\section*{How does absorption limit the resolution of an $\varepsilon=-1$ slab lens?}

\textbf{Question.} I am modelling a SrTiO$_3$ phonon superlens: a flat layer, 400 nm thick, with vacuum on both sides, operated at a vacuum wavelength of 14 $\mu$m. Suppose that the real part of its permittivity equals $-1$ there. Without loss, an evanescent p-polarised wave with large in-plane wavenumber $k$ leaves the layer multiplied by $e^{+kd}$, which makes up for its decay in the vacuum. With $\varepsilon=-1+i\delta$, up to which $k$ does this work, and what is the smallest period in the image? I would like to see it derived in two different ways, with the assumptions of each.

\section*{Answer}

The growth of the transmitted amplitude with $k$ stops at $k_{\max}$, which for small $\delta$ gives the resolution $\Lambda$:
\begin{equation}
k_{\max}\simeq\frac{1}{d}\ln\frac{2}{\delta},\qquad
\Lambda=\frac{2\pi}{k_{\max}}\simeq\frac{2\pi d}{\ln(2/\delta)} .
\label{eq:result}
\end{equation}
Here $\Lambda$ is the period whose field amplitude in the image is reduced to one half, in the limit of small $\delta$.

\textbf{Conventions.} Fields vary as $e^{ikx-i\omega t}$ with $k>0$, so a passive layer has $\delta>0$. The layer fills $0<z<d$, and $\varepsilon$ is its relative permittivity. For $k\gg\omega/c$ I use the quasi-static limit, in which a p-polarised field is $\mathbf E=-\nabla\phi$ with $\nabla^2\phi=0$ away from the faces and the sources. The potential then varies as $e^{\pm kz}$. I write
\begin{equation}
u=e^{-kd}
\end{equation}
and let $t$ be the potential at the back face divided by the incident potential at the front face.

The object lies a distance $a<d$ in front of the layer, and the image plane lies $d-a$ behind it. The two vacuum gaps together contribute $e^{-ka}e^{-k(d-a)}=u$, so the transfer from object to image is
\begin{equation}
H=u\,t .
\label{eq:H}
\end{equation}

\subsection*{Route 1: match the potential at the faces, then find the maximum}

Take an incident potential of unit amplitude at $z=0$. Leaving out the common factor $e^{ikx-i\omega t}$,
\begin{equation}
\phi=\begin{cases}
e^{-kz}+r\,e^{kz}, & -a<z<0,\\
A\,e^{-kz}+B\,e^{kz}, & 0<z<d,\\
t\,e^{-k(z-d)}, & z>d.
\end{cases}
\end{equation}
Both $\phi$ and the normal displacement, proportional to $\varepsilon\,\partial_z\phi$, are continuous. At the back face this means
\begin{equation}
Au+\frac{B}{u}=t,\qquad
\varepsilon\left(Au-\frac{B}{u}\right)=t,
\end{equation}
and therefore
\begin{equation}
A=\frac{(\varepsilon+1)\,t}{2\varepsilon u},\qquad
B=\frac{(\varepsilon-1)\,u\,t}{2\varepsilon}.
\label{eq:AB}
\end{equation}
At the front face,
\begin{equation}
1+r=A+B,\qquad 1-r=\varepsilon(A-B).
\end{equation}
Adding these two removes $r$ and leaves $2=(\varepsilon+1)A-(\varepsilon-1)B$. With \eqref{eq:AB} this becomes
\begin{equation}
t=\frac{4\varepsilon\,e^{-kd}}{(\varepsilon+1)^2-(\varepsilon-1)^2e^{-2kd}} .
\label{eq:t}
\end{equation}
Two checks: $\varepsilon=1$ gives $t=e^{-kd}$, plain vacuum decay, and $\varepsilon=-1$ gives $t=e^{+kd}$, hence $H=1$ for every $k$ within the quasi-static model.

Now put $\varepsilon=-1+i\delta$. The squared modulus of the denominator of \eqref{eq:t} is
\begin{equation}
\left|\delta^2+(2-i\delta)^2u^2\right|^2
=\delta^4+2\delta^2(4-\delta^2)u^2+(4+\delta^2)^2u^4 ,
\end{equation}
so that
\begin{equation}
|t|^2=\frac{16(1+\delta^2)}
{\delta^4u^{-2}+2\delta^2(4-\delta^2)+(4+\delta^2)^2u^2} .
\label{eq:t2}
\end{equation}
The first and last terms below the fraction bar have a product that does not depend on $u$. Their sum is therefore smallest when they are equal, at $u^2=\delta^2/(4+\delta^2)$. This is the maximum of $|t|$:
\begin{equation}
k_{\max}d=\frac12\ln\!\left(1+\frac{4}{\delta^2}\right)
=\ln\frac{2}{\delta}+\frac12\ln\!\left(1+\frac{\delta^2}{4}\right).
\label{eq:peak}
\end{equation}
The last term vanishes as $\delta\to0$, which leaves \eqref{eq:result}. Inserting the optimal $u$ in \eqref{eq:t2} and \eqref{eq:H} gives
\begin{equation}
|t|_{\max}=\frac{\sqrt{1+\delta^2}}{\delta},\qquad
|H(k_{\max})|=\sqrt{\frac{1+\delta^2}{4+\delta^2}} .
\label{eq:height}
\end{equation}
The second expression tends to $1/2$ as $\delta\to0$. The wavenumber at which the growth of $t$ stops is thus also the one at which the image amplitude is halved.

The end of growth is not yet the end of amplification. Far above $k_{\max}$, where $u\ll\delta\ll1$, equation \eqref{eq:t} reduces to $t\simeq4e^{-kd}/\delta^2$. This falls to one at $kd\simeq2\ln(2/\delta)$, twice the cutoff. Between the two wavenumbers the back face still carries more than the incident amplitude, but not enough to make up for the vacuum decay.

\subsection*{Route 2: solve for the surface charges and their two resonances}

This route uses neither the matching conditions nor \eqref{eq:t}. It replaces the layer by its polarisation charge and adds up Coulomb potentials.

Let $\chi=\varepsilon-1$, so the polarisation is $\mathbf P=\varepsilon_0\chi\mathbf E$. In a uniform layer with $\varepsilon\neq0$ there is no bound charge in the interior. What remains is a charge density $\sigma_1=-P_z(0^+)$ on the front face and $\sigma_2=+P_z(d^-)$ on the back face. A sheet $\sigma e^{ikx}$ at $z_0$ produces the potential
\begin{equation}
\phi_\sigma=\frac{\sigma}{2\varepsilon_0k}\,e^{-k|z-z_0|}.
\end{equation}
Let the source produce $\phi_0e^{-kz}$, whose normal field is $k\phi_0e^{-kz}$. Adding the normal fields of source and sheets just inside each face gives
\begin{align}
\sigma_1&=-\chi\left[\varepsilon_0k\phi_0+\tfrac12\sigma_1-\tfrac12u\,\sigma_2\right],\\
\sigma_2&=\chi\left[\varepsilon_0k\phi_0u+\tfrac12u\,\sigma_1-\tfrac12\sigma_2\right].
\end{align}
The sum and difference $\sigma_\pm=\sigma_1\pm\sigma_2$ decouple:
\begin{equation}
\sigma_\pm=-2\varepsilon_0k\phi_0\,\frac{\chi n_\pm}{D_\pm},\qquad
n_\pm=\frac{1\mp u}{2},\qquad D_\pm=1+\chi n_\pm .
\end{equation}
At the back face the source and both sheets add up to
\begin{equation}
t=u+\frac{u\sigma_1+\sigma_2}{2\varepsilon_0k\phi_0}
=u+\chi n_+n_-\left(\frac1{D_-}-\frac1{D_+}\right).
\end{equation}
Since $n_++n_-=1$ and $D_--D_+=\chi u$, this simplifies to
\begin{equation}
t=\frac{\varepsilon u}{D_+D_-}
=\frac{\varepsilon}{\chi}\left(\frac1{D_+}-\frac1{D_-}\right).
\label{eq:modes}
\end{equation}
The transmitted field is the difference of two resonances, one with equal charges on the faces and one with opposite charges. They lie at $D_\pm=0$, that is, at
\begin{equation}
\varepsilon_\pm=-\frac{1\pm u}{1\mp u}\simeq-1\mp2u\qquad(u\ll1).
\end{equation}
The operating point $\varepsilon=-1$ sits between them, at a distance $2u$ from each to leading order. As $k$ grows the resonances close in on it exponentially, and this drives the growth of $t$.

Loss sets a floor to that approach. For $\varepsilon=-1+i\delta$,
\begin{equation}
D_\pm=\pm u+\frac{i\delta}{2}(1\mp u).
\end{equation}
The first term is the detuning, and the second is the damping. To compare them, set $u=s\delta/2$ and let $\delta\to0$ at fixed $s$. Then $D_\pm\simeq(\delta/2)(\pm s+i)$ and $\varepsilon/\chi\to1/2$, so \eqref{eq:modes} and \eqref{eq:H} give
\begin{equation}
\delta\,t\to\frac{2s}{1+s^2},\qquad H\to\frac{s^2}{1+s^2}.
\end{equation}
The first expression is largest at $s=1$, where detuning and damping are equal in size. This means $e^{-kd}=\delta/2$, which is \eqref{eq:result} again. Writing $k_c=\ln(2/\delta)/d$, we have $s=e^{-(k-k_c)d}$ and
\begin{equation}
H(k)\simeq\frac{1}{1+e^{2(k-k_c)d}} .
\label{eq:fermi}
\end{equation}
The image transfer has the shape of a Fermi function. It falls from $9/10$ to $1/10$ over an interval $\Delta k=(\ln9)/d$ centred on $k_c$.

\subsection*{Numbers for your layer}

To obtain a value of $\delta$, I use a model with one assumed polar oscillator:
\begin{equation}
\varepsilon(\omega)=\varepsilon_\infty+
\frac{(\varepsilon_s-\varepsilon_\infty)\,\omega_T^2}
{\omega_T^2-\omega^2-i\gamma\omega}.
\end{equation}
Its limits are compiled values for SrTiO$_3$: $\varepsilon_s=310$ (room temperature, Hong 2013) and $\varepsilon_\infty=5.2$ (temperature not stated, Pishtshev 2010). The damping is an assumed $\gamma/(2\pi c)=20$ cm$^{-1}$. The frequency $\omega_T$ is fixed by your condition $\mathrm{Re}\,\varepsilon=-1$ at the operating wavelength.

With $g=\gamma/\omega$ and $y=1-\omega_T^2/\omega^2$, that condition reads
\begin{equation}
(\varepsilon_s+1)y^2-(\varepsilon_s-\varepsilon_\infty)y+(\varepsilon_\infty+1)g^2=0 .
\end{equation}
The imaginary part is then
\begin{equation}
\delta=(1+\varepsilon_\infty)\,\frac{g}{y}.
\end{equation}
The larger root $y$ gives the smaller loss, so I take that one. The model yields $\delta=0.177$, and from \eqref{eq:result}
\begin{equation}
k_{\max}d=2.42,\qquad \Lambda=1040\ \mathrm{nm}.
\end{equation}
This period is the vacuum wavelength divided by 13.5. From \eqref{eq:height}, the peak of $|t|$ is 5.73, and the image amplitude there is 0.506 of the object amplitude. These are results of the model, since they rest on the assumed oscillator and damping.

The logarithm makes better material an expensive way to gain resolution. Halving $\Lambda$ at fixed $d$ requires $\ln(2/\delta')=2\ln(2/\delta)$, hence $\delta'=\delta^2/2$, which is 0.0157 here. At fixed $\delta$, halving $d$ does the same job.

The plot below shows the quasi-static $|t|$ from \eqref{eq:t} against $kd$ without loss, for the model layer with $\delta=0.177$, and for the reduced loss $\delta'=0.0157$. Each lossy curve first follows the lossless growth $e^{kd}$ and then turns over close to its vertical line, at $\ln(2/\delta)$ or $\ln(2/\delta')$. The second line lies at twice the $kd$ of the first, which is the halving of $\Lambda$ at fixed $d$.

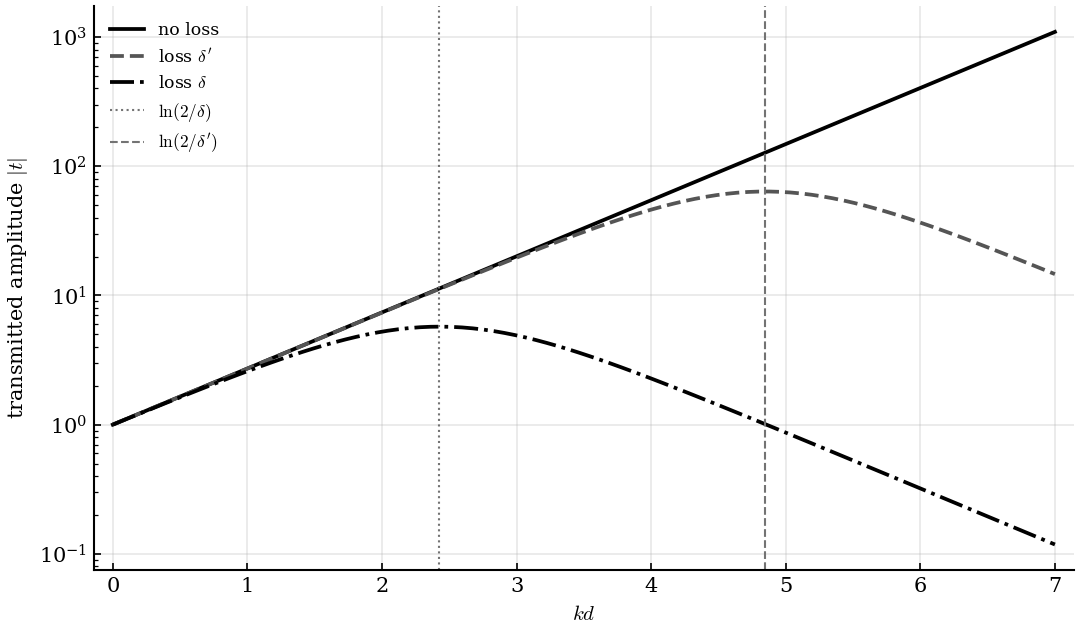

\subsection*{What each route assumes}

\textbf{Both routes} take a uniform, linear, local, isotropic and nonmagnetic layer with flat, unbounded faces, vacuum on both sides, a prescribed source and the quasi-static limit.

\textbf{Route 1} adds the continuity of $\phi$ and $\varepsilon\,\partial_z\phi$. Its peak position \eqref{eq:peak} and height \eqref{eq:height} need no small $\delta$. Small $\delta$ enters when \eqref{eq:peak} is shortened to $\ln(2/\delta)$.

\textbf{Route 2} adds Coulomb superposition; since the layer is uniform, all the bound charge sits on the faces. Its expression \eqref{eq:modes} holds for any $\delta>0$, while the cutoff and the profile \eqref{eq:fermi} use $\delta\to0$ at fixed $e^{-kd}/\delta$.

\textbf{The quasi-static premise} can be tested by matching $H_y$ and $\varepsilon^{-1}\partial_zH_y$ from the full Maxwell equations. With $k_0=\omega/c$, $\kappa=\sqrt{k^2-k_0^2}$ and $\kappa'=\sqrt{k^2-\varepsilon k_0^2}$, the result is
\begin{equation}
t=\frac{4\varepsilon\kappa\kappa'e^{-\kappa'd}}
{(\varepsilon\kappa+\kappa')^2-(\varepsilon\kappa-\kappa')^2e^{-2\kappa'd}} .
\end{equation}
The sum $\varepsilon+1$ of \eqref{eq:t} is replaced by $\varepsilon+\kappa'/\kappa\simeq i\delta+k_0^2/k^2$, to leading order in $\delta$ and $k_0^2/k^2$. Loss therefore sets the limit if $k_0^2/k_{\max}^2\ll\delta$. In the model layer the left side is 0.00548 and the right side is 0.177. The maximum of the full expression lies at $kd=2.42$, compared with 2.42 from $\ln(2/\delta)$.